# Reading the charge and spin of an iron ion from its d-removal areas

An iron ion sits in a gate oxide. Its charge and its spin are unknown. Photoemission removes one electron from its 3d shell, and each state left behind gives a line whose area depends on how the original shell was built. From five areas and one reference area we infer the number $n$ of d electrons, the spin $S$ of the shell, and the identity of every line.

## Model and data

The ion is a model system with these premises:

- The initial state has a whole number $n$ of electrons in the d shell and a definite total spin $S$. All its other shells are closed. There is no charge transfer to or from the oxide.
- Spin–orbit coupling and the crystal field are left out, so initial and final states are terms with definite spin and orbital angular momentum. Primes mark the final state: $S'$, $L'$.
- The removed electron leaves without further interaction and keeps its spin. Each of the ten spin-orbitals of the shell has the same one-electron factor, and this factor is the same for all lines.
- The lines are fully separated, and their backgrounds have been subtracted.

An area divided by the common one-electron factor is called a weight. A full d shell then has weight 10. The reference is a full d shell, taken to have the same one-electron factor and the same number of ions in the beam.

All data below are made for the exercise and rounded as readings are. Areas are in one arbitrary unit. The sign of the spin polarisation comes from a run with the ion fully magnetised, $M_S=S$, where "up" is the direction of its spin. The labels imply no order in energy.

| Line | Area | Sign of polarisation |
|---|---|---|
| U1 | 50.6 | negative |
| V1 | 75.3 | positive |
| V2 | 24.6 | positive |
| V3 | 42.1 | positive |
| V4 | 57.6 | positive |
| Full-shell reference | 412 | not used |

Each of the five line areas has an independent relative standard error $u$ = 2 percent. The reference area has an independent relative standard error $\rho$ = 1.5 percent.

## From parentage to line areas

Write the initial state $\psi$ as a sum over states of $n-1$ electrons, each coupled to the last electron:

$$
\psi(l^n SL)=\sum_{S'L'} c_{S'L'}\,\big[\,l^{n-1}(S'L'),\,l\,\big]_{SL}.
$$

The $c_{S'L'}$ are the coefficients of fractional parentage, chosen real, with $\sum c_{S'L'}^2=1$. If several parents share $S'$ and $L'$, each has its own coefficient.

Let $a_{ms}$ remove an electron from orbital $m$ with spin $s$. Up to a sign, acting with $a_{ms}$ means projecting the last electron of $\psi$ onto that spin-orbital and multiplying by $\sqrt n$. The ten spin-orbitals form a complete set for the shell. Summing the squared norms over them therefore gives

$$
I(S'L')=n\,c_{S'L'}^2 .
$$

The total weight is $n$.

Coupling a spin $\tfrac12$ to $S'$ must return $S$, so $S'=S\pm\tfrac12$. The polarisation tells the two groups apart:

- **Lower spin, $S'=S-\tfrac12$.** Removing a down electron from the magnetised ion would leave $M_S'=S+\tfrac12$, which exceeds $S'$. Every emitted electron is up, and the polarisation is positive.
- **Higher spin, $S'=S+\tfrac12$.** The squared Clebsch–Gordan coefficients give a down electron with probability $(2S+1)/(2S+2)$ and an up electron with probability $1/(2S+2)$. The polarisation is $-S/(S+1)$, which is negative for $S>0$.

So U1 belongs to the higher-spin group, and V1 to V4 belong to the lower-spin group.

## The spin-weight sum rule

Let $I_+$ and $I_-$ be the summed weights of the higher-spin and lower-spin groups. One equation is $I_++I_-=n$. The second comes from the average of $S'(S'+1)$.

With Pauli matrices $\tau^i$, the spin operators obey

$$
[S_i,a_{ms}]=-\tfrac12\sum_{s'}\tau^i_{ss'}a_{ms'} .
$$

Applying this twice and summing over $i$ gives

$$
\mathbf S^2a_{ms}=a_{ms}\mathbf S^2-\sum_{i,s'}\tau^i_{ss'}a_{ms'}S_i+\tfrac34a_{ms}.
$$

Multiply from the left by $a^\dagger_{ms}$ and sum over $m$ and $s$. Since $\sum a^\dagger_{ms}\tau^i_{ss'}a_{ms'}=2S_i$,

$$
\sum_{ms}a^\dagger_{ms}\mathbf S^2a_{ms}=(\hat n-2)\mathbf S^2+\tfrac34\hat n ,
$$

where $\hat n$ counts the electrons. Its expectation value in the initial state is the second equation:

$$
(S+\tfrac12)(S+\tfrac32)I_+ +(S-\tfrac12)(S+\tfrac12)I_-=(n-2)S(S+1)+\tfrac34n .
$$

Subtract $(S-\tfrac12)(S+\tfrac12)$ times the first equation. The factor left in front of $I_+$ is $2S+1$, and

$$
I_+=\frac{(n-2S)(S+1)}{2S+1},\qquad
I_-=\frac{S(n+2S+2)}{2S+1}.
$$

The orbital angular momentum has dropped out, so the two group areas carry $n$ and $S$ without any knowledge of $L$.

## Inverting the rule

Let $A_+$ be the area of U1, $A_-$ the summed area of V1 to V4, and $A_{\rm ref}$ the reference area. The measured weights are

$$
w_\pm=\frac{10\,A_\pm}{A_{\rm ref}} .
$$

Their values are $w_+$ = 1.23 and $w_-$ = 4.84. The sum gives the electron count directly:

$$
n=w_++w_- .
$$

Insert this into the expression for $I_-$ and clear the denominator:

$$
2S^2+(2+w_+-w_-)S-w_-=0 .
$$

The product of the two roots is $-w_-/2$, which is negative. Hence there is one positive root:

$$
S=\frac{w_--w_+-2+\sqrt{(w_--w_+-2)^2+8w_-}}{4}.
$$

The data give $n$ = 6.07 and $S$ = 2.01, before any use of the fact that $n$ and $2S$ are whole numbers.

The plot below shows the pairs of $S$ and $n$ that satisfy each half of the sum rule, with the weights held at $w_+$ = 1.23 and $w_-$ = 4.84. The points mark the pairs that a d shell allows in this range of $S$. The two curves cross close to the point $n=6$, $S=2$, and away from all the others.

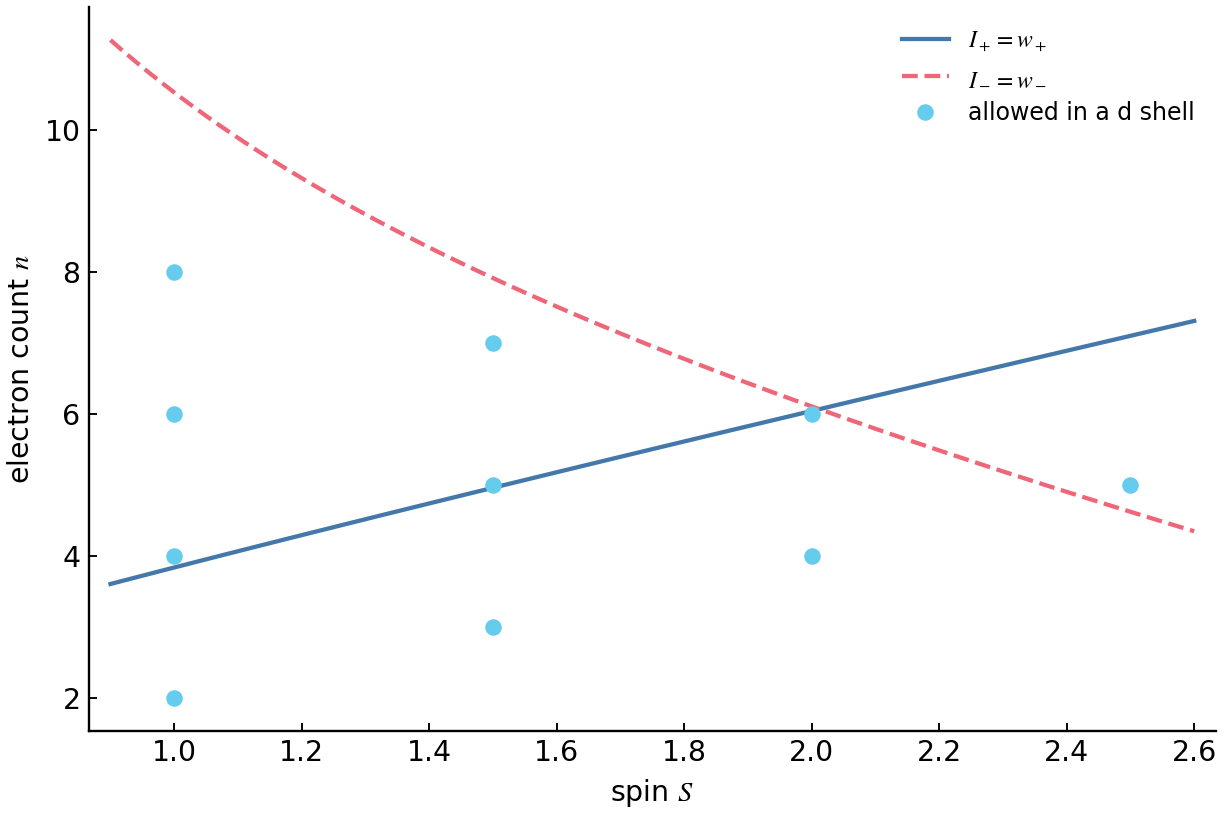

## How the data errors carry through

The line errors and the reference error act differently. A line error changes one weight, while a reference error changes all weights by the same factor.

Let $\sigma_+$ and $\sigma_-$ be the standard errors of $w_+$ and $w_-$ from the line areas alone. With $A_j$ running over V1 to V4,

$$
\sigma_+=u\,w_+,\qquad
\sigma_-=\frac{10\,u}{A_{\rm ref}}\sqrt{\sum_j A_j^2}.
$$

To first order, a relative reference error $\delta$ changes $w_\pm$ by $-w_\pm\delta$. Therefore

$$
\sigma_n^2=\sigma_+^2+\sigma_-^2+n^2\rho^2 .
$$

For the spin, differentiate the quadratic equation:

$$
dS=\frac{(S+1)\,dw_--S\,dw_+}{D},\qquad D=4S+2+w_+-w_- .
$$

Substituting the sum rule for $w_\pm$ gives

$$
D=2S+1+\frac{n+1}{2S+1},\qquad (S+1)w_--Sw_+=2S(S+1).
$$

The second identity fixes the response to the reference error, so

$$
\sigma_S^2=\frac{S^2\sigma_+^2+(S+1)^2\sigma_-^2+\big[2S(S+1)\rho\big]^2}{D^2}.
$$

The results are:

| Quantity | Inferred value | Standard error |
|---|---|---|
| $n$ | 6.07 | 0.108 |
| $S$ | 2.01 | 0.0380 |

The value of $n$ lies within one standard error of 6, and both neighbouring whole numbers are more than five standard errors away. The value of $S$ lies within one standard error of 2, and the neighbouring half-integer steps $\tfrac32$ and $\tfrac52$ are also more than five standard errors away. An even number of electrons requires a whole-number spin, which 6 and 2 satisfy.

Iron has 26 protons, and in this model 18 electrons fill the closed inner shells. With six d electrons the ion is Fe$^{2+}$, and photoemission takes it from $d^6$ to $d^5$.

### How good must the reference be?

Require two standard errors to fit into half the spacing between allowed values. The spacing is 1 for $n$ and, before parity is used, $\tfrac12$ for $S$. The limits are then $\sigma_n\le\tfrac14$ and $\sigma_S\le\tfrac18$. Solving the two error formulas for $\rho$ with the line errors kept as they are gives

$$
\rho_n=\frac{\sqrt{\tfrac1{16}-\sigma_+^2-\sigma_-^2}}{n},\qquad
\rho_S=\frac{\sqrt{(D/8)^2-S^2\sigma_+^2-(S+1)^2\sigma_-^2}}{2S(S+1)} .
$$

These are 4.01 percent for the electron count and 6.49 percent for the spin. The electron count sets the tighter demand on the reference.

## A check that needs no reference

The ratio of the two group areas is free of the reference:

$$
r=\frac{A_+}{A_-}=\frac{(n-2S)(S+1)}{S(n+2S+2)} .
$$

One ratio cannot fix two continuous unknowns, but here the unknowns are discrete. In a d shell, $2S$ has the parity of $n$ and exceeds neither $n$ nor $10-n$. Both groups are present in the data, which excludes $n=2S$ and $S=0$. The remaining cases are:

| $n$ | $S$ | $r$ |
|---|---|---|
| 3 | 1/2 | 1 |
| 4 | 1 | 1/2 |
| 5 | 3/2 | 1/3 |
| 5 | 1/2 | 3/2 |
| 6 | 2 | 1/4 |
| 6 | 1 | 4/5 |
| 7 | 3/2 | 5/9 |
| 7 | 1/2 | 9/5 |
| 8 | 1 | 1 |
| 9 | 1/2 | 2 |

The relative errors of numerator and denominator add in quadrature:

$$
\sigma_r=r\,u\sqrt{1+\frac{\sum_jA_j^2}{A_-^2}} .
$$

The data give $r$ = 0.254 with a standard error of 0.00575. This agrees with $\tfrac14$ within one standard error. The nearest competitor, $\tfrac13$, is more than ten standard errors away. The ratio thus selects $n=6$ and $S=2$ even if the reference is discarded.

## Naming the individual lines

With $n$ and $S$ known, the coefficients of fractional parentage follow from a short count. Six d electrons with $S=2$ and $M_S=2$ have five spins up and one down. The up electrons fill all five orbitals and contribute no orbital angular momentum. The down electron alone gives $L=2$, so the initial term is $^5D$.

The operator that yields $I(S'L')$ is unchanged by separate rotations of spin and orbit. Its expectation value is therefore the same for every $M_S$ and $M_L$ of the term, and the state just described suffices.

1. **Remove the down electron.** The weight is 1. Five up spins remain, which is the term $^6S$.
2. **Remove an up electron.** The total weight is 5. The hole in the up shell has angular momentum 2, and it couples with the down electron, also of angular momentum 2, to $L'=0,1,2,3,4$.

The share of each $L'$ in step 2 follows from the Clebsch–Gordan rule for fixed $m_2$:

$$
\sum_{m_1}\big\langle j_1m_1\,j_2m_2\big|J\,M\big\rangle^2=\frac{2J+1}{2j_2+1},\qquad M=m_1+m_2 .
$$

With $j_1=j_2=2$ and $J=L'$, the weight is $(2L'+1)/5$.

The states with $M_S'=\tfrac32$ contain each $L'$ once. The one with $L'=0$ must be the $M_S'=\tfrac32$ member of $^6S$. The others cannot be sextets, because the $M_S'=\tfrac52$ state of $d^5$ has $L'=0$. They are the quartets $^4P$, $^4D$, $^4F$ and $^4G$. Hence

$$
I(^6S)=1+\tfrac15=\tfrac65,\qquad I(^4L')=\frac{2L'+1}{5}\quad(L'=1,2,3,4).
$$

The first value agrees with $I_+$ from the sum rule, and the quartets add up to $I_-=\tfrac{24}{5}$.

Dividing by $n=6$ gives the predicted $c^2$. The measured counterpart is the fraction $f_i=A_i/\sum_kA_k$ over all five lines, which again needs no reference. If line $k$ has relative error $\varepsilon_k$, then $df_i=f_i(\varepsilon_i-\sum_kf_k\varepsilon_k)$ and

$$
\sigma_{f_i}=f_i\,u\sqrt{1-2f_i+\sum_kf_k^2}.
$$

Matching the V lines to the quartets in order of area gives:

| Line | Term | Measured $f$ | Standard error | Predicted $c^2$ |
|---|---|---|---|---|
| U1 | $^6S$ | 0.202 | 0.00366 | 0.200 |
| V2 | $^4P$ | 0.0983 | 0.00199 | 0.100 |
| V3 | $^4D$ | 0.168 | 0.00317 | 0.167 |
| V4 | $^4F$ | 0.230 | 0.00402 | 0.233 |
| V1 | $^4G$ | 0.301 | 0.00474 | 0.300 |

Every fraction agrees with its prediction within one standard error. The five areas therefore support the initial term $^5D$ as well as its electron count and spin.

## The same rule for a half-filled f shell

Seven f electrons with parallel spins form $^8S$, with $n=7$ and $S=\tfrac72$. Since $n=2S$, the sum rule gives $I_+=0$ and $I_-=7$. Take the state with all spins up. Removing an electron leaves six up spins and one hole with angular momentum 3, so the one final term is $^7F$, with $S'=L'=3$ and $M_S'=3$.

Now let spin–orbit coupling split this term into levels $J=0,\dots,6$ without mixing in other terms. The Clebsch–Gordan rule, with $M_S'=3$ held fixed, gives

$$
I(^7F_J)=\frac{2J+1}{7}.
$$

The level weights are proportional to $2J+1$ and add up to 7.